# Reflection from an oxidised Ru-capped Mo/Si mirror

**Beside "reflection at the bottom".** Take normal incidence, homogeneous isotropic nonmagnetic layers, sharp interfaces and time factor $e^{-i\omega t}$. Layer 0 is vacuum; $q_j=kn_j$ and $k=2\pi/\lambda$. At the bottom of layer $j$, $r_j$ is the ratio of upward to downward electric field, and
$$f_j=\frac{q_j-q_{j+1}}{q_j+q_{j+1}}.$$

**Beside the recursion.** Let the downward field be 1 just above layer $j+1$ and $A$ just inside it. The upward field inside is $Ax$, with $x=r_{j+1}p_{j+1}$ and $p_{j+1}=e^{2iq_{j+1}d_{j+1}}$. Continuity of the field and its derivative gives
$$1+r_j=A(1+x),\qquad q_j(1-r_j)=q_{j+1}A(1-x).$$
Eliminating $A$ yields
$$r_j=\frac{f_j+x}{1+f_jx}.$$
The semi-infinite substrate $S$ returns no wave, so $r_{S-1}=f_{S-1}$ starts the upward recursion.

**Beside "all multiple reflections".** For $|f_jx|<1$, the same result is
$$r_j=f_j+(1-f_j^2)\,x\sum_{m=0}^{\infty}(-f_jx)^m.$$
Each further power is one more round trip.

**Problem.** These data are made for the exercise, at $\lambda=$ 13.5 nm. Phases refer to the exposed surface in each state.

| State | $R=\lvert r\rvert^2$ | Phase $\phi$ / rad |
|---|---|---|
| Oxidised, $r_a$ | 0.599 | 0.49 |
| Oxide stripped, $r_b$ | 0.660 | −0.70 |

Standard errors are 0.002 in $R$ and 0.01 rad in $\phi$, all independent. Stripping is assumed to leave the layers below unchanged. The model oxide has index $n=\nu+i\beta$, with assumed $\nu=$ 0.92. Find its thickness $d$ and $\beta$, assuming $0<2k\nu d<\pi$ and $0<\beta<$ 0.1.

**Beside the unknown layers below.** Write $f=(1-n)/(1+n)$. Inverting the recursion gives $x=G(r)$, where
$$G(r)=\frac{r-f}{1-fr}.$$
An oxide of zero thickness leaves the stripped mirror's boundary conditions unchanged, so $r_1=G(r_b)$. With $D=2kd$,
$$e^{inD}=\frac{G(r_a)}{G(r_b)}\equiv P.$$
The Ru, Mo and Si indices have dropped out.

**Beside the solution.** The principal logarithm gives
$$D=\frac{\operatorname{Im}\ln P}{\nu},\qquad \beta\operatorname{Im}\ln P+\nu\operatorname{Re}\ln P=0.$$
Since $f$ contains $\beta$, the second equation is solved numerically. A root in the assumed range is $\beta=$ 0.0199, giving $d=$ 1.51 nm.

**Beside "solved numerically".** The left side of the second equation is plotted against trial values of $\beta$ over the assumed range, with $\nu=$ 0.92 and the tabulated $r_a$ and $r_b$ held fixed. The curve rises throughout and crosses zero only once, so $\beta=$ 0.0199 is the only root in this range.

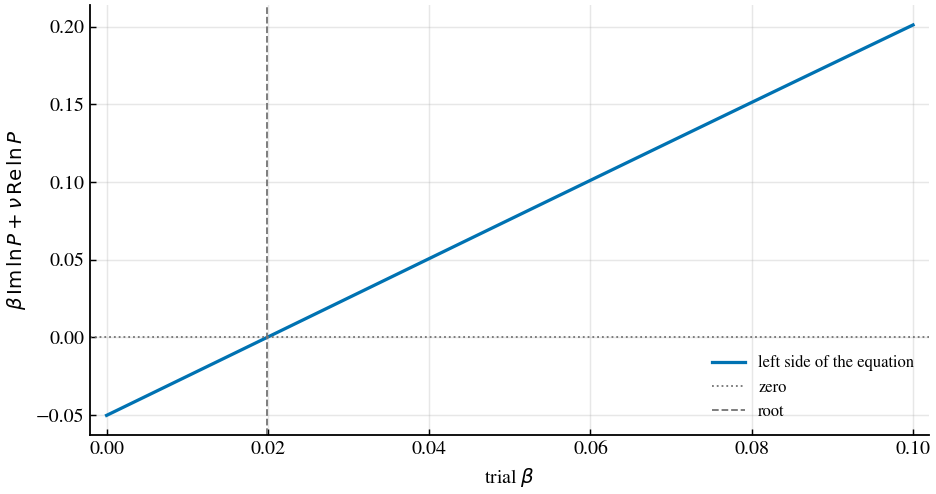

**Beside the errors.** Define
$$H(r)=\frac{1-f^2}{(r-f)(1-fr)},\qquad K(r)=\frac{1-r^2}{(r-f)(1-fr)}.$$
These are $\partial_r\ln G$ and $-\partial_f\ln G$. Differentiating $\ln P=inD$ at fixed $\nu$ gives
$$a\,\delta D+c\,\delta\beta=\varepsilon,\qquad a=in,$$
$$c=-D-\frac{2i}{(1+n)^2}\,[K(r_a)-K(r_b)],$$
$$\varepsilon=H(r_a)\,\delta r_a-H(r_b)\,\delta r_b,\qquad \delta r=r\left(\frac{\delta R}{2R}+i\,\delta\phi\right).$$
Because $\delta D$ and $\delta\beta$ are real,
$$\delta\beta=\frac{\operatorname{Im}(a^*\varepsilon)}{\operatorname{Im}(a^*c)},\qquad \delta d=\frac{1}{2k}\frac{\operatorname{Im}(c^*\varepsilon)}{\operatorname{Im}(c^*a)}.$$
Here $\operatorname{Im}(a^*c)=$ 2.52; being nonzero, it makes the solution locally unique.

Adding the four independent contributions in quadrature gives, to first order,
$d=$ 1.507 ± 0.018 nm and $\beta=$ 0.0199 ± 0.0009.
Phase errors contribute more to the uncertainty of $d$, reflectance errors more to that of $\beta$.